Thermal-mismatch stress in a tin finish and the temperature rise to yield

A tin finish bonded to a ceramic chip body cannot expand freely when the part is heated. If the body is much stiffer in the plane than the layers on it, it sets the in-plane strain, and the finish takes up the difference between its own free expansion and that of the body as elastic strain. For a finish with Young's modulus E_f, Poisson ratio ν_f, expansion coefficient α_f and uniaxial yield stress σ_y, on a body with expansion coefficient α_b, the two results derived below are

    σ = −[E_f/(1 − ν_f)] (α_f − α_b) ΔT
    ΔT_y = σ_y (1 − ν_f) / (E_f |α_f − α_b|)

The first is the equal stress in every in-plane direction after a temperature change ΔT from a stress-free state. The second is the size of the temperature change at which the finish starts to yield.

1. Geometry, conventions and premises

The model is a flat plate that stands for the part of a chip capacitor under its terminations. An alumina body of thickness h_b carries on each broad face a termination layer of thickness h_t, and on top of that a tin finish of thickness h_f. The subscripts b, t and f denote body, termination and finish. The z axis is normal to the plate, z = 0 is the midplane of the body, and r is the distance from the z axis.

Tensile stress and elongation are positive. The temperature change is ΔT = T − T₀, so heating has ΔT > 0. Strains are measured from the state at T₀. The mismatch is written Δα = α_f − α_b.

The premises are:

(a) Each layer is homogeneous and isotropic. It is linearly elastic up to yield, strains are small, and E, ν and α do not depend on temperature in the interval considered.
(b) The layers are perfectly bonded, so displacements are continuous across each interface.
(c) The region considered lies far from the edges of the layers. There the strain depends on z alone and is the same in every in-plane direction.
(d) The two outer faces are free of traction, and the stack carries no net in-plane force per unit width.
(e) The temperature is uniform through the stack, and the stack is a mirror image of itself about z = 0.
(f) At T₀ every layer is free of stress.
(g) The finish yields by the von Mises criterion with a yield stress σ_y that does not depend on temperature. The body and the termination stay elastic.
(h) There is no creep, no diffusion and no growth of reaction layers during the temperature change.

2. The stress normal to the plate vanishes

By premises (c) and (e), strain and temperature depend on z alone within each layer, so the stress does too. The equations of equilibrium without body forces then reduce to

    dσ_xz/dz = 0,   dσ_yz/dz = 0,   dσ_zz/dz = 0.

Each of these three components is therefore constant within a layer. They are the components of the traction on a plane of constant z, and this traction is continuous across an interface because the interface itself must be in equilibrium. The constants are thus the same in all layers. On the outer faces they are zero by premise (d), so

    σ_xz = σ_yz = σ_zz = 0 throughout the stack.

The in-plane strain is equal in all directions and the material is isotropic, so the in-plane stress is equal in all directions as well: σ_xx = σ_yy = σ and σ_xy = 0. The value of σ can differ from layer to layer.

3. All layers share one in-plane strain

Let ε(z) be the in-plane strain. Apart from a rigid motion, a displacement with this strain in every in-plane direction has the radial part

    u_r = ε(z) r,

since both ∂u_r/∂r and u_r/r then equal ε(z). The shear stress on planes of constant z is zero, so in an isotropic material the shear strain is zero too:

    ∂u_r/∂z + ∂u_z/∂r = 0,   hence   ∂u_z/∂r = −ε′(z) r.

Integration over r gives

    u_z = −ε′(z) r²/2 + w(z),

where w(z) is the displacement on the axis. The normal strain is ∂u_z/∂z = −ε″(z) r²/2 + w′(z). By premise (c) it cannot depend on r, so ε″(z) = 0, and ε is a linear function of z in each layer.

Continuity of u_z at an interface, for every r, requires the same slope ε′ on both sides. Continuity of u_r requires the same ε on both sides. One linear function therefore describes the whole stack. Mirror symmetry requires ε(−z) = ε(z), which makes the slope zero. The plate stays flat, and a single number ε is the in-plane strain of every layer.

4. Stress in one layer

The total strain is the sum of elastic strain and free thermal expansion. With Hooke's law for an isotropic solid, the strain along x in a layer is

    ε = [σ_xx − ν(σ_yy + σ_zz)]/E + α ΔT.

Inserting σ_xx = σ_yy = σ and σ_zz = 0 gives

    ε = (1 − ν) σ/E + α ΔT.

Solved for the stress, with the biaxial modulus M = E/(1 − ν), this reads

    σ = M (ε − α ΔT).                                    (1)

The factor 1/(1 − ν) comes from the second in-plane direction. A stress along y contracts the layer along x by νσ/E, so a larger stress is needed to reach a prescribed strain in both directions than in one direction alone, if ν > 0.

The same law gives the elastic strain along z as −2νσ/E. A finish compressed in the plane thus becomes thicker elastically if ν > 0.

5. The strain of the stack from the balance of forces

The net in-plane force per unit width is the sum of stress times thickness over all layers. The termination and the finish each occur twice. With equation (1) and premise (d),

    M_b h_b (ε − α_b ΔT) + 2 M_t h_t (ε − α_t ΔT) + 2 M_f h_f (ε − α_f ΔT) = 0.

Division by M_b h_b introduces two stiffness ratios,

    ρ_t = 2 M_t h_t/(M_b h_b),   ρ_f = 2 M_f h_f/(M_b h_b),

and the balance becomes

    (ε − α_b ΔT) + ρ_t (ε − α_t ΔT) + ρ_f (ε − α_f ΔT) = 0.

Collecting the terms in ε gives

    ε = ΔT (α_b + ρ_t α_t + ρ_f α_f)/(1 + ρ_t + ρ_f).      (2)

The common strain is the average of the free expansions, each weighted with the in-plane stiffness of its layer.

An energy argument leads to the same equation. In a layer with equal elastic strain e = ε − α ΔT in both in-plane directions, the stress is Me in each, and the elastic energy per unit volume is ½(Me·e + Me·e) = Me². At fixed temperature and without external load, the stack takes the strain that minimises its elastic energy per unit area. Divided by M_b h_b, this energy is

    (ε − α_b ΔT)² + ρ_t (ε − α_t ΔT)² + ρ_f (ε − α_f ΔT)².

Its derivative with respect to ε is twice the left side of the force balance, so it vanishes at the strain (2). The second derivative is 2(1 + ρ_t + ρ_f), which is positive, so this point is the minimum.

6. The stress in the finish

For the finish, equation (1) reads σ = M_f (ε − α_f ΔT). With the strain (2), the bracket becomes

    ε − α_f ΔT = ΔT [α_b + ρ_t α_t + ρ_f α_f − α_f (1 + ρ_t + ρ_f)]/(1 + ρ_t + ρ_f).

The two terms ρ_f α_f cancel, and the rest can be grouped into differences:

    σ = −M_f ΔT [(α_f − α_b) + ρ_t (α_f − α_t)]/(1 + ρ_t + ρ_f).      (3)

This holds for any thicknesses of the three layers under the premises of section 1.

Now let the termination and the finish be thin compared with the body, in the sense that ρ_t → 0 and ρ_f → 0. Equation (2) then gives ε → α_b ΔT, and equation (3) becomes

    σ = −[E_f/(1 − ν_f)] (α_f − α_b) ΔT.                 (4)

This is the first result. Three consequences follow from it.

First, the sign: if the finish expands more than the body, Δα > 0, heating puts the finish into compression and cooling puts it into tension.

Second, the thickness of the finish has dropped out. In the thin-layer limit the stress depends on the mismatch strain and the biaxial modulus of the finish.

Third, the expansion coefficient of the termination has dropped out, although the tin touches the termination and not the alumina. A thin termination is itself stretched or compressed to follow the body, and it passes the strain of the body on to the tin. In the opposite limit, ρ_t → ∞ at fixed ρ_f, equation (3) gives σ = −M_f (α_f − α_t) ΔT, and the termination takes over the role of the body. The quantity that decides between the two cases is the stiffness ratio ρ_t, and not the order in which the layers are stacked.

For Δα ≠ 0, the ratio of the stress (3) to its limit (4) is

    q = [1 + ρ_t (α_f − α_t)/Δα]/(1 + ρ_t + ρ_f).

Subtracting q from 1, and using α_f − α_t = Δα − (α_t − α_b), gives the relative shortfall

    1 − q = [ρ_f + ρ_t (α_t − α_b)/Δα]/(1 + ρ_t + ρ_f).      (5)

Equation (5) serves to check the thin-layer limit for a given stack.

7. The temperature rise to yield

The von Mises equivalent stress for principal stresses σ₁, σ₂, σ₃ is defined by

    σ_eq² = ½[(σ₁ − σ₂)² + (σ₂ − σ₃)² + (σ₃ − σ₁)²].

In the finish σ₁ = σ₂ = σ and σ₃ = 0. The first square vanishes and the other two each equal σ², so σ_eq² = σ² and σ_eq = |σ|. Yield starts when the size of the in-plane stress reaches the uniaxial yield stress:

    |σ| = σ_y.

The Tresca criterion compares the largest difference of principal stresses with σ_y. This difference is |σ| here, so it gives the same condition.

With the stress (4), the condition is [E_f/(1 − ν_f)] |Δα| |ΔT| = σ_y. For Δα ≠ 0 the size of the temperature change at yield is

    ΔT_y = σ_y (1 − ν_f)/(E_f |α_f − α_b|).              (6)

This is the second result. For Δα > 0, heating by ΔT_y brings the finish to yield in compression, and cooling by ΔT_y from the same stress-free state brings it to yield in tension. For Δα < 0 the two signs of the stress are exchanged. In a stack with finite stiffness ratios and q > 0, the stress is q times the limit, so yield starts at ΔT_y/q.

The mismatch is a difference, and this governs the sensitivity to α_f. Differentiating (6) for Δα > 0 gives

    (1/ΔT_y) ∂ΔT_y/∂α_f = −1/Δα.

A small error δ in α_f therefore changes ΔT_y by the fraction −δ/Δα. The error is to be compared with the mismatch and not with α_f itself.

8. A start with stress, and the elastic window

Let premise (f) be replaced for the finish by an equibiaxial stress σ₀ at T₀, with |σ₀| ≤ σ_y, and take Δα > 0 in the thin-layer limit. Hooke's law is linear, so the thermal stress adds to the initial one:

    σ = σ₀ − M_f Δα ΔT.

Since M_f Δα = σ_y/ΔT_y by (6), the condition σ = −σ_y is met on heating at

    ΔT = ΔT_y (1 + σ₀/σ_y),

and the condition σ = +σ_y is met on cooling at

    ΔT = −ΔT_y (1 − σ₀/σ_y).

An initial tension delays yield on heating, and an initial compression advances it. The distance between the two limits is 2ΔT_y for every σ₀. The initial stress shifts the elastic window but leaves its width unchanged.

9. Heating beyond yield and return to the start

Return to the stress-free start, keep Δα > 0 and the thin-layer limit, and add the premise that the finish is perfectly plastic: during plastic flow the stress stays at the yield value. Heating to ΔT_m > ΔT_y then leaves the stress at −σ_y. The body still imposes the strain α_b ΔT_m, because the force from a thin finish with bounded stress strains a thick body by an amount that tends to zero with h_f/h_b.

With an in-plane plastic strain ε_p, the strain balance of the finish at the peak is

    α_b ΔT_m = −σ_y/M_f + α_f ΔT_m + ε_p.

Inserting σ_y/M_f = Δα ΔT_y gives

    ε_p = −Δα (ΔT_m − ΔT_y).

By the associated flow rule, the plastic strain increments are proportional to the derivatives of σ_eq² with respect to the principal stresses. At σ₁ = σ₂ = σ, σ₃ = 0 these derivatives are σ, σ and −2σ. The two in-plane increments are equal, and the increment along z is −2 times as large. The plastic strain along the normal is therefore

    ε_p,z = 2 Δα (ΔT_m − ΔT_y).

It is positive: the finish flows towards its free surface, and its thickness grows plastically by h_f ε_p,z. In this model the growth is uniform over the surface.

On cooling back to T₀ the total strain of the body returns to zero, while ε_p remains as long as there is no reverse yield. The stress is then σ_res = −M_f ε_p, which is

    σ_res = σ_y (ΔT_m/ΔT_y − 1).                         (7)

This is a tension. Reverse yield would start after a temperature drop of 2ΔT_y from the peak, by the window of section 8, so (7) holds for ΔT_y ≤ ΔT_m ≤ 2ΔT_y. A finish that was free of stress before the excursion thus carries tension after it.

10. Illustration: tin on an alumina capacitor body

The numbers describe a model of a tin-finished chip capacitor. All material parameters are assumed round values, and the results belong to the model.

Finish (tin), assumed:
    E_f = 50 GPa, ν_f = 0.35, α_f = 2.2 × 10⁻⁵ 1/K, σ_y = 15 MPa
Body (alumina), assumed:
    E_b = 350 GPa, ν_b = 0.25, α_b = 7.0 × 10⁻⁶ 1/K
Termination (one metal layer), assumed:
    E_t = 120 GPa, ν_t = 0.3, α_t = 1.7 × 10⁻⁵ 1/K
Thicknesses, chosen for the example:
    h_b = 500 µm, h_t = 10 µm, h_f = 5 µm

Stress per kelvin. The biaxial modulus of the finish is M_f = 76.9 GPa, and the mismatch is Δα = 1.50 × 10⁻⁵ 1/K. By equation (4), each kelvin of heating adds 1.15 MPa of compression.

Temperature rise to yield. Equation (6) gives

    ΔT_y = 13 K.

Check of the thin-layer limit. The stiffness ratios are ρ_t = 0.0147 and ρ_f = 0.00330. Equation (5) gives a shortfall of the stress of 1.29 percent, and the full stack yields at ΔT_y/q = 13.2 K.

Excursion beyond yield. Let the part be heated by ΔT_m = 20 K and cooled back to T₀. This lies between ΔT_y and 2ΔT_y, so equation (7) applies in the thin-layer limit. At the peak the finish is at its compressive yield stress, and its thickness has grown plastically by 1.05 nm. Back at T₀ it carries a tension of 8.08 MPa.

How does one excursion beyond yield leave a finish that started without stress in tension? The plot shows the in-plane stress in the finish against ΔT in the thin-layer limit, for heating to ΔT_m = 20 K and cooling back to T₀. On heating the stress reaches −σ_y at ΔT_y and stays there, whereas on cooling it rises elastically from the peak and already passes through zero at ΔT = 7 K.

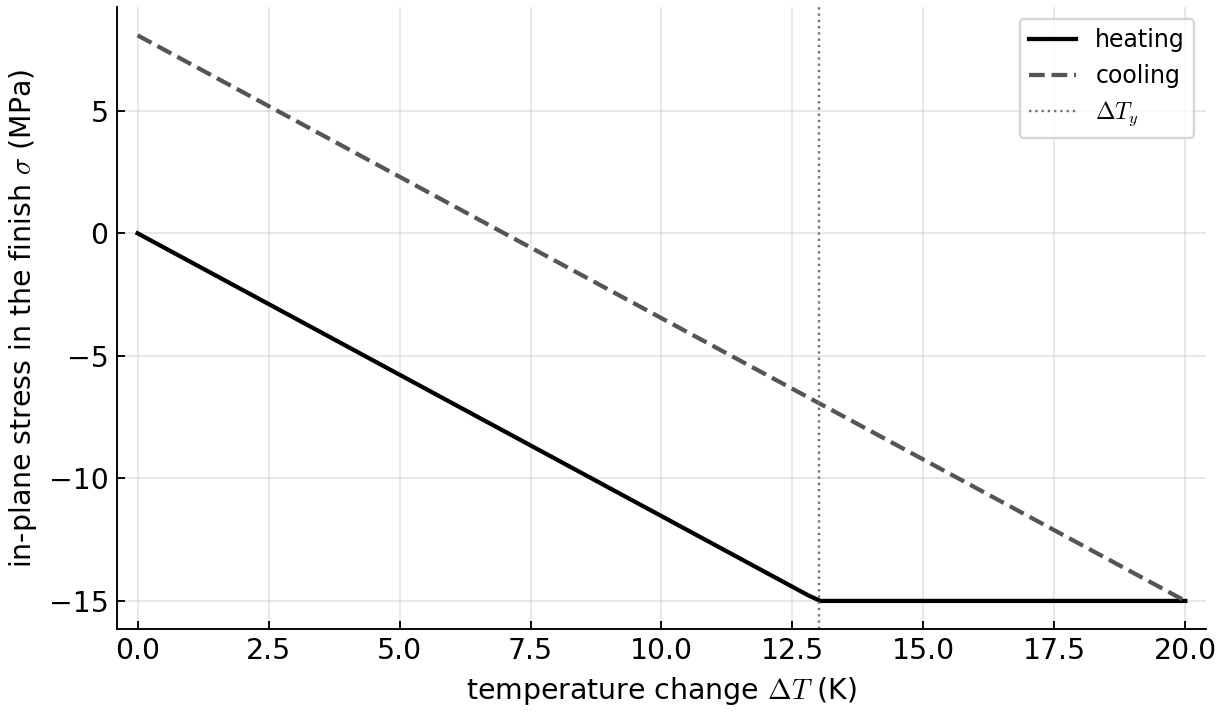

